# Half-ionisation temperature and best temperature in photothermal ionisation spectroscopy

## Problem

A model of boron acceptors in high-purity silicon has a ground level and one excited level for the bound hole. Binding energies are positive and are measured from the valence-band edge: $E_A$ for the ground level and $E_x<E_A$ for the excited level. Light of photon energy $E_A-E_x$ raises holes from the ground level to the excited level. From there a hole either decays back, at the rate $1/\tau$, or is thermally freed into the valence band, at the rate

$$e_x=\nu\exp(-E_x/kT).$$

Here $\nu$ is the attempt rate, $k$ is Boltzmann's constant and $T$ is the temperature. All parameters in the table are assumed, and every number below is a result of this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Ground-level binding energy | $E_A$ | 45 meV |
| Excited-level binding energy | $E_x$ | 10 meV |
| Attempt rate | $\nu$ | 10¹¹ s⁻¹ |
| Decay time | $\tau$ | 1 ns |
| Density-of-states mass of holes, in electron masses | $m_h/m_e$ | 0.6 |
| Degeneracy of each bound level | $g$ | 4 |
| Acceptor density | $N_A$ | 10¹² cm⁻³ |

The premises are these.

1. The tabulated parameters and the absorption cross-section $\sigma$ of the line do not depend on temperature. Decay and release are independent random events with constant rates.
2. The acceptors do not interact, there are no donors, and conduction electrons are left out. Free holes occupy a parabolic band with Boltzmann statistics.
3. The photon flux $\Phi$ is uniform, and the signal is taken to first order in $\Phi$. The populations that multiply $\Phi$ are therefore those of thermal equilibrium.
4. The equilibrium population of the excited level is left out, both from the count of holes and as a source of stimulated emission.
5. The signal $S$ is defined as the number of holes freed by the light per unit volume and time. The yield is $Y=S/(\sigma\Phi N_A)$.

**(a)** Find the probability $P$ that an optically excited hole is freed, and the temperature $T_{1/2}$ at which $P=1/2$.

**(b)** By what factor does the signal change when the sample is warmed from $T_{1/2}$ to the temperature $T_{9/10}$ at which $P=9/10$?

**(c)** At what temperature is the signal largest?

## Wrong attempt

**This attempt is wrong: its answers to (b) and (c) are false.**

The two ways out of the excited level compete, so the fraction freed is

$$P=\frac{e_x}{e_x+1/\tau}=\frac{1}{1+\exp(E_x/kT)/(\nu\tau)}.\tag{A1}$$

Solving for the temperature gives

$$T_P=\frac{E_x}{k\ln[\nu\tau(1-P)/P]}.\tag{A2}$$

With $\nu\tau$ = 100, this gives $T_{1/2}$ = 25.2 K and $T_{9/10}$ = 48.2 K.

Let $N_g$ be the density of acceptors with a hole in the ground level. The light excites $\sigma\Phi N_g$ holes per unit volume and time, so

$$S=\sigma\Phi N_gP.\tag{A3}$$

Each acceptor brings one hole, so

$$N_g=N_A.\tag{A4}$$

The yield is then $P$ itself, and it rises with temperature:

$$Y=P,\qquad \frac{dY}{dT}=P(1-P)\frac{E_x}{kT^2}>0.\tag{A5}$$

**Wrong answer.** Warming from 25.2 K to 48.2 K multiplies the signal by $(9/10)/(1/2)=9/5$. The signal has no maximum: further warming raises the yield towards $\nu\tau/(1+\nu\tau)$ = 0.990.

## The symptom

The result (A5) does not contain $E_A$. It lets heat free holes from the excited level while the ground level stays full, however shallow that level is. A count of the holes in the dark turns this into a contradiction.

Let $\mu$ be the Fermi level, measured upward from the valence-band edge, $p$ the density of free holes and $N_-$ the density of ionised acceptors. An acceptor is either ionised, which is one state, or holds a hole in one of $g$ ground states. In equilibrium,

$$\frac{N_g}{N_-}=g\exp\frac{E_A-\mu}{kT},\qquad p=N_v\exp\left(-\frac{\mu}{kT}\right),\qquad N_v(T)=2\left(\frac{m_hkT}{2\pi\hbar^2}\right)^{3/2}.\tag{1}$$

Eliminating $\mu$ gives the law of mass action,

$$\frac{pN_-}{N_g}=p_1(T),\qquad p_1(T)=\frac{N_v(T)}{g}\exp\left(-\frac{E_A}{kT}\right).\tag{2}$$

Without donors, charge neutrality requires $p=N_-$. If $N_g=N_A$, as the attempt says, then (2) demands

$$\frac{p}{N_A}=\sqrt{\frac{p_1}{N_A}}.\tag{3}$$

Every free hole has left an acceptor, so the attempt is consistent with itself to the extent that this ratio is small compared with 1.

At $T_{1/2}$, $p_1$ = 7.10 × 10⁷ cm⁻³ and the ratio (3) is 0.00842. At $T_{9/10}$, $p_1$ = 3.70 × 10¹² cm⁻³ and the ratio is 1.92.

At $T_{9/10}$ the attempt thus needs **more free holes than there are acceptors**, while it also keeps one hole bound on every acceptor. It uses 2.92 holes per acceptor where there is one.

## The faulty line

The fault is in **(A4)**. One hole per acceptor means

$$N_g+p=N_A,\tag{4}$$

and (A4) drops $p$ from this sum. A hole that is already free in the dark cannot absorb a photon in the acceptor line.

Lines (A1) and (A2) stand, because $P$ is a conditional probability: it describes a hole that has been excited, whatever the number of such holes. Line (A3) stands as well. Line (A5) and the answers to (b) and (c) inherit the fault.

## Mended derivation

### Step 1. Release probability and half-ionisation temperature

A hole excited at time zero is still in the excited level at time $t$ with probability $\exp[-(e_x+1/\tau)t]$. It is freed in the following interval $dt$ with probability $e_x\,dt$. Hence

$$P=\int_0^\infty e_x\,e^{-(e_x+1/\tau)t}\,dt=\frac{e_x\tau}{1+e_x\tau}=\frac{1}{1+\exp(E_x/kT)/(\nu\tau)}.\tag{5}$$

The probability is $1/2$ when the two rates are equal, $e_x\tau=1$, which means $\exp(E_x/kT)=\nu\tau$. Therefore

$$\boxed{T_{1/2}=\frac{E_x}{k\ln(\nu\tau)}}\tag{6}$$

A positive solution requires $\nu\tau>1$. Likewise $P=9/10$ means $e_x\tau=9$, so $T_{9/10}=E_x/[k\ln(\nu\tau/9)]$, which requires $\nu\tau>9$. The model meets both conditions.

### Step 2. Occupation of the ground level

Define the occupied fraction $f=N_g/N_A$ and the ratio $r=p_1/N_A$. By (4) and neutrality, $p=N_-=(1-f)N_A$, and (2) becomes

$$(1-f)^2=rf,\qquad\text{or}\qquad f^2-(2+r)f+1=0.\tag{7}$$

The two roots are positive and their product is 1. The occupied fraction is the root below 1, the reciprocal of the larger root:

$$f=\frac{1}{1+r/2+\sqrt{r+r^2/4}}.\tag{8}$$

The ground level is half empty at the temperature $T_g$ at which $r=1/2$. Put $y=E_A/kT$ and $\Lambda=N_v(E_A/k)/(gN_A)$, where $N_v$ is evaluated at the temperature $E_A/k$. Then $r=\Lambda y^{-3/2}e^{-y}$, and the condition reads $y^{3/2}e^y=2\Lambda$. Raising both sides to the power $2/3$ and multiplying by $2/3$ gives

$$\frac{2y}{3}\,e^{2y/3}=\frac23(2\Lambda)^{2/3},\qquad T_g=\frac{2E_A}{3k\,W\!\left(\tfrac23(2\Lambda)^{2/3}\right)},\tag{9}$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=z$ for the argument $z$.

The model has $\Lambda$ = 6.70 × 10⁶ and $T_g$ = 41.4 K. This lies between $T_{1/2}$ and $T_{9/10}$, so the warming in (b) takes the sample past the point at which half the absorbers are gone.

### Step 3. The signal

Inserting $N_g=fN_A$ in (A3) gives

$$\boxed{Y=fP=\frac{1}{1+r/2+\sqrt{r+r^2/4}}\cdot\frac{1}{1+\exp(E_x/kT)/(\nu\tau)}}\tag{10}$$

The factor asked for in (b) is therefore

$$G=\frac{Y(T_{9/10})}{Y(T_{1/2})}=\frac95\,\frac{f(T_{9/10})}{f(T_{1/2})}.\tag{11}$$

### Step 4. The maximum

From (5), and from (2) with $N_v\propto T^{3/2}$,

$$\frac{d\ln P}{dT}=(1-P)\frac{E_x}{kT^2},\qquad \frac{d\ln r}{dT}=\frac{E_A+\tfrac32kT}{kT^2}.\tag{12}$$

Equation (7) gives $\ln r=2\ln(1-f)-\ln f$. Differentiating and inverting,

$$\frac{d\ln f}{d\ln r}=-\frac{1-f}{1+f}.\tag{13}$$

Thus $P$ rises with temperature and $f$ falls. Together,

$$kT^2\,\frac{d\ln Y}{dT}=(1-P)E_x-\frac{1-f}{1+f}\left(E_A+\tfrac32kT\right).\tag{14}$$

The first term is the gain from easier release. The second is the loss from emptying of the ground level, which (A5) lacks. The gain term decreases with temperature and the loss term increases, so they can cross at most once.

At $T_{1/2}$ the gain term is 5 meV and the loss term is 0.203 meV. At $T_{9/10}$ the gain term is 1 meV and the loss term is 35.5 meV. The slope changes from positive to negative, so the yield has a single maximum between these temperatures, at the root $T_{\mathrm{opt}}$ of

$$\boxed{(1-P)E_x=\frac{1-f}{1+f}\left(E_A+\tfrac32kT\right)}\tag{15}$$

Solving (15) numerically with (5) and (8) gives $T_{\mathrm{opt}}$ = 32.6 K.

## Size of the error

The attempt has $Y=P$ in place of $Y=fP$. At any temperature it overestimates the signal by the factor

$$\frac{Y_{\mathrm{wrong}}}{Y}=\frac1f=1+\frac r2+\sqrt{r+\frac{r^2}{4}}.\tag{16}$$

| Point | $T$ (K) | Wrong yield $P$ | Occupation $f$ | Correct yield $fP$ | Overestimate $1/f$ |
|---|---|---|---|---|---|
| $T_{1/2}$ | 25.2 | 0.500 | 0.992 | 0.496 | 1.01 |
| $T_{\mathrm{opt}}$ | 32.6 | 0.739 | 0.899 | 0.665 | 1.11 |
| $T_g$ | 41.4 | 0.859 | 0.500 | 0.429 | 2 |
| $T_{9/10}$ | 48.2 | 0.900 | 0.181 | 0.163 | 5.51 |

At $T_{1/2}$ the error in the signal is below one per cent. The correct yield reaches $1/2$ at a temperature 0.097 K above $T_{1/2}$.

Where does the attempt part from the correct yield? The plot shows the attempt's yield $P$, the occupation $f$ and the correct yield $Y=fP$ against temperature, for $N_A$ = 10¹² cm⁻³ and the other assumed parameters. The two yields nearly coincide up to $T_{1/2}$, where the ground level is still almost full; on further warming $P$ keeps rising, but $f$ falls, so $Y$ peaks at 32.6 K and is down to 0.163 at $T_{9/10}$.

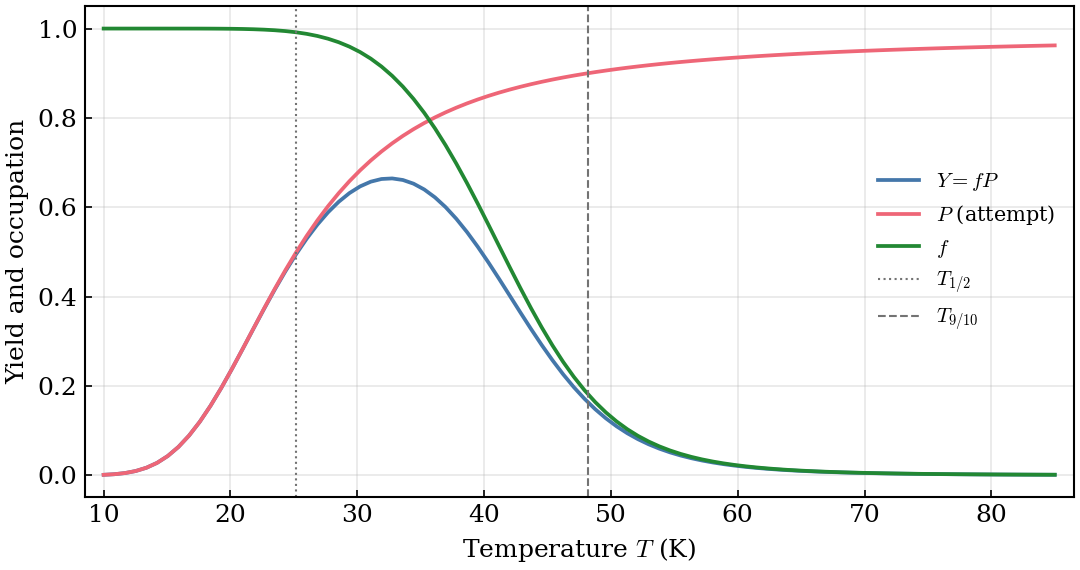

At $T_{9/10}$ the attempt overestimates the signal by a factor of 5.51. It also gets the direction of the change wrong: it predicts $G=9/5$, whereas (11) gives $G$ = 0.329. Warming beyond 39.9 K leaves less signal than there was at $T_{1/2}$. Between $T_{1/2}$ and $T_{9/10}$ the dark hole density $(1-f)N_A$ rises from 8.39 × 10⁹ cm⁻³ to 8.19 × 10¹¹ cm⁻³.

The population left out by premise 4 is, for equal degeneracies, the fraction $\exp[-(E_A-E_x)/kT]$ of $N_g$. This is 2.2 × 10⁻⁴ at $T_{9/10}$ and is smaller at every lower temperature.

### Dependence on purity

The temperatures $T_{1/2}$ and $T_{9/10}$ do not depend on $N_A$, but $r$ is proportional to $1/N_A$. By (16), a purer sample has a larger error at a given temperature. Its loss term in (14) is also larger, so its maximum lies at a lower temperature. The table compares the original density with three further assumed densities, the other parameters being unchanged.

| $N_A$ (cm⁻³) | $T_{\mathrm{opt}}$ (K) | Largest yield | Overestimate at $T_{9/10}$ | Correct $G$ |
|---|---|---|---|---|
| 10¹¹ | 29.6 | 0.578 | 38.9 | 0.0475 |
| 10¹² | 32.6 | 0.665 | 5.51 | 0.329 |
| 10¹³ | 36.1 | 0.739 | 1.82 | 0.992 |
| 10¹⁴ | 40.4 | 0.801 | 1.21 | 1.49 |

By (13), $d\ln f/d\ln N_A=(1-f)/(1+f)$ at fixed temperature. This is larger at $T_{9/10}$ than at $T_{1/2}$, so $G$ increases with $N_A$. It passes through 1 where $f(T_{9/10})/f(T_{1/2})=5/9$, at $N_A$ = 1.03 × 10¹³ cm⁻³. Above this density the attempt overstates a real gain. Below it the attempt reports a gain where there is a loss.

## Answers

**(a)** $P=1/[1+\exp(E_x/kT)/(\nu\tau)]$ and, for $\nu\tau>1$, $T_{1/2}=E_x/[k\ln(\nu\tau)]$. In the model $T_{1/2}$ = 25.2 K.

**(b)** Warming to $T_{9/10}$ = 48.2 K multiplies the signal by 0.329. The signal falls because the occupation of the ground level drops from 0.992 to 0.181.

**(c)** The signal is largest at $T_{\mathrm{opt}}$ = 32.6 K. The yield there is 0.665, which is 1.34 times its value at $T_{1/2}$ and 4.07 times its value at $T_{9/10}$.